Temperature coefficient of a metal work function at constant pressure

A metal gate is heated at constant pressure. Its lattice expands, and its electrons spread over a wider range of energies. This guide derives how much each change contributes to dΦ/dT. At each "Predict", cover the lines below and answer first.

PREMISES AND CONVENTIONS

(a) The work function of a given crystal face is Φ = E_vac − μ. E_vac is the energy of an electron at rest just outside that face, and μ is the chemical potential of the electrons on the same energy scale. Φ is an energy.

(b) The crystal holds a fixed number N of electrons. Its density of states g(E), with both spins counted, refers to the whole crystal. A prime on g means a derivative with respect to E at fixed volume V.

(c) At fixed V, neither g(E) nor E_vac depends on the temperature T. This leaves out explicit phonon shifts of the levels, changes of surface structure, and thermal changes of the electrons' own potential.

(d) g is smooth and nonzero within an energy distance D of the Fermi energy E_F, with kB T much smaller than D. E_F is the value of μ at T = 0 for the same V.

(e) The pressure is constant, and the expansion is the same in all directions. The volume expansion coefficient is β = (1/V)(∂V/∂T) at constant pressure.

STEP 1. SEPARATE THE TWO CHANGES

By (a) to (c), Φ is a function of T and V. At constant pressure V itself depends on T, so the chain rule gives

dΦ/dT = (∂Φ/∂T)_V + (∂Φ/∂V)_T (dV/dT).

Since dV/dT = βV and V ∂/∂V = ∂/∂ln V,

dΦ/dT = (∂Φ/∂T)_V + β (∂Φ/∂ln V)_T.   (1)

The second term contains the volume response of both E_vac and μ. The first needs a calculation at fixed V, where E_vac is constant:

(∂Φ/∂T)_V = −(∂μ/∂T)_V.   (2)

Predict: suppose g falls with energy at E_F. Must μ rise or fall on heating at fixed V?

Hold μ at E_F for a moment. The Fermi function empties a state at E_F − ε with the same probability as it fills one at E_F + ε. There are more states below than above, so more electrons are removed than added. To restore N, μ must rise. The next two steps find by how much.

STEP 2. COUNT THE ELECTRONS

The number condition is

N = ∫ g(E) f(E) dE,   f(E) = 1/(exp[(E − μ)/(kB T)] + 1).

Let G(E) be the number of states below E, so that G′ = g. Integrate by parts. The boundary term G f vanishes below the band because G = 0 there. It vanishes at high energy because f decays exponentially, while G is taken to grow no faster than a power of E. With E = μ + kB T x,

N = ∫ w(x) G(μ + kB T x) dx,   w(x) = −d/dx [1/(eˣ + 1)] = 1/(4 cosh²(x/2)),

where x runs from −∞ to ∞.

Predict: G is now expanded in powers of kB T x. Which powers survive the integration?

The weight w is even, so the odd powers cancel. Its total area is 1. For the second moment, integrate by parts on the positive half-line and double the result:

∫ x² w dx = 4 ∫₀^∞ x/(eˣ + 1) dx = 4 (1 − 1/2² + 1/3² − …) = 4 · π²/12 = π²/3.

The Taylor expansion of G applies for energies within D of E_F. Energies farther away carry a weight of order exp(−D/(kB T)), up to powers of T, which vanishes faster than any power of T as T → 0. Therefore

N = G(μ) + (π²/6)(kB T)² g′(μ) + O(T⁴).   (3)

STEP 3. SOLVE FOR THE CHEMICAL POTENTIAL

At T = 0 all states up to E_F are filled, so N = G(E_F). Write δ = μ − E_F. Then

G(μ) = G(E_F) + g(E_F) δ + O(δ²).

Insert this in (3) and cancel G(E_F). The equation shows that δ is of order T². Hence δ² is of order T⁴, and replacing g′(μ) by g′(E_F) in (3) also changes the equation at order T⁴. What remains is

μ = E_F − (π²/6)(kB T)² g′(E_F)/g(E_F) + O(T⁴).   (4)

This is the Sommerfeld shift. For g′ < 0 it is positive, as predicted.

STEP 4. ASSEMBLE THE COEFFICIENT

Predict: what sign does the electronic term have in dΦ/dT when g′ < 0?

The count in Step 2 is smooth in μ and even in T, apart from the exponentially small part, and g(E_F) is nonzero. The expansion (4) can therefore be differentiated term by term. With (2),

(∂Φ/∂T)_V = +(π²/3) kB² T g′(E_F)/g(E_F) + O(T³).

The minus sign in (4) meets the minus sign in Φ = E_vac − μ. A falling density of states thus lowers Φ on heating. Equation (1) becomes

dΦ/dT = β (∂Φ/∂ln V)_T + (π²/3) kB² T g′(E_F)/g(E_F) + O(T³).   (5)

Here g and E_F belong to the volume that the crystal has at T, and the volume derivative is taken at that same T. The ratio g′/g has the unit 1/energy and does not depend on whether g is counted per crystal or per atom.

STEP 5. PLATINUM WITH A STEEP d-BAND EDGE

Take T = 293 K. The compiled linear expansion coefficient of fcc Pt at this temperature is 8.8 ppm/K (Kaye and Laby Online, NPL). For a cubic crystal V is proportional to the cube of the edge length, so

β = 3 × 8.8 ppm/K = 26.4 ppm/K.

The electronic parameters are those of a model. The volume derivative (∂Φ/∂ln V)_T is assumed to be −2 eV. The d states are assumed to end at an upper edge E_t, with

g(E) = C √(E_t − E) below E_t, and no states above it.

The edge is assumed to lie Δ = E_t − E_F = 0.25 eV above the Fermi energy, and the band bottom is taken to lie many kB T below E_F.

Predict: what is g′/g at E_F?

Differentiating the square root gives

g′(E_F)/g(E_F) = −1/(2Δ) = −2 per eV.

The density of states therefore varies on the energy scale 2Δ = 0.500 eV, while kB T = 0.0252 eV.

The two terms of (5) are

lattice expansion: β (∂Φ/∂ln V)_T = −0.0528 meV/K
Sommerfeld shift: −π² kB² T/(6Δ) = −0.0143 meV/K
sum: dΦ/dT = −0.0671 meV/K

Both terms lower Φ, and the electronic one supplies 21 percent of the sum.

Now check the expansion by counting without it. Fixed N means a fixed number of empty states below E_t. Let h = E_t − E and ζ = E_t − μ. Equating the counts at T = 0 and at T, and dividing by C, gives

(2/3) Δ^(3/2) = ∫₀^∞ √h / (exp[(h − ζ)/(kB T)] + 1) dh.

The upper limit is set to infinity because the empty fraction deep in the band is exponentially small. Solving for ζ numerically gives μ − E_F = Δ − ζ = 2.13 meV, against 2.10 meV from (4).

Repeating the solution 10 K above and below T, with Δ held fixed, gives the slope of μ. Its negative, added to the expansion term, yields dΦ/dT = −0.0676 meV/K. This differs from the sum above by 0.75 percent.

dΦ/dT is plotted against the distance Δ from the Fermi energy to the band edge, at T = 293 K with β = 26.4 ppm/K and (∂Φ/∂ln V)_T = −2 eV held fixed. As Δ grows, both the numerical count and equation (5) approach the lattice expansion term. As the edge comes closer to E_F, the electronic term grows and the numerical count falls increasingly below equation (5).

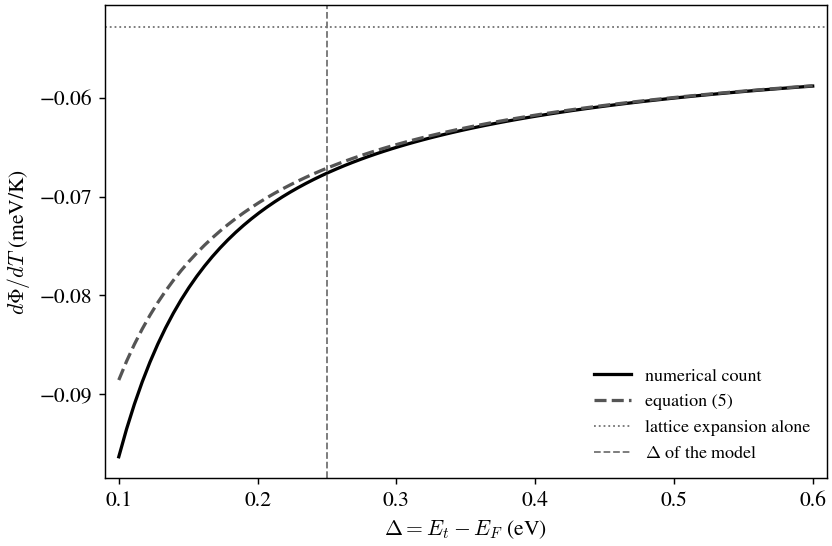

For this model, with the measured expansion of Pt and the assumed electronic parameters, equation (5) gives dΦ/dT = −0.0671 meV/K at 293 K.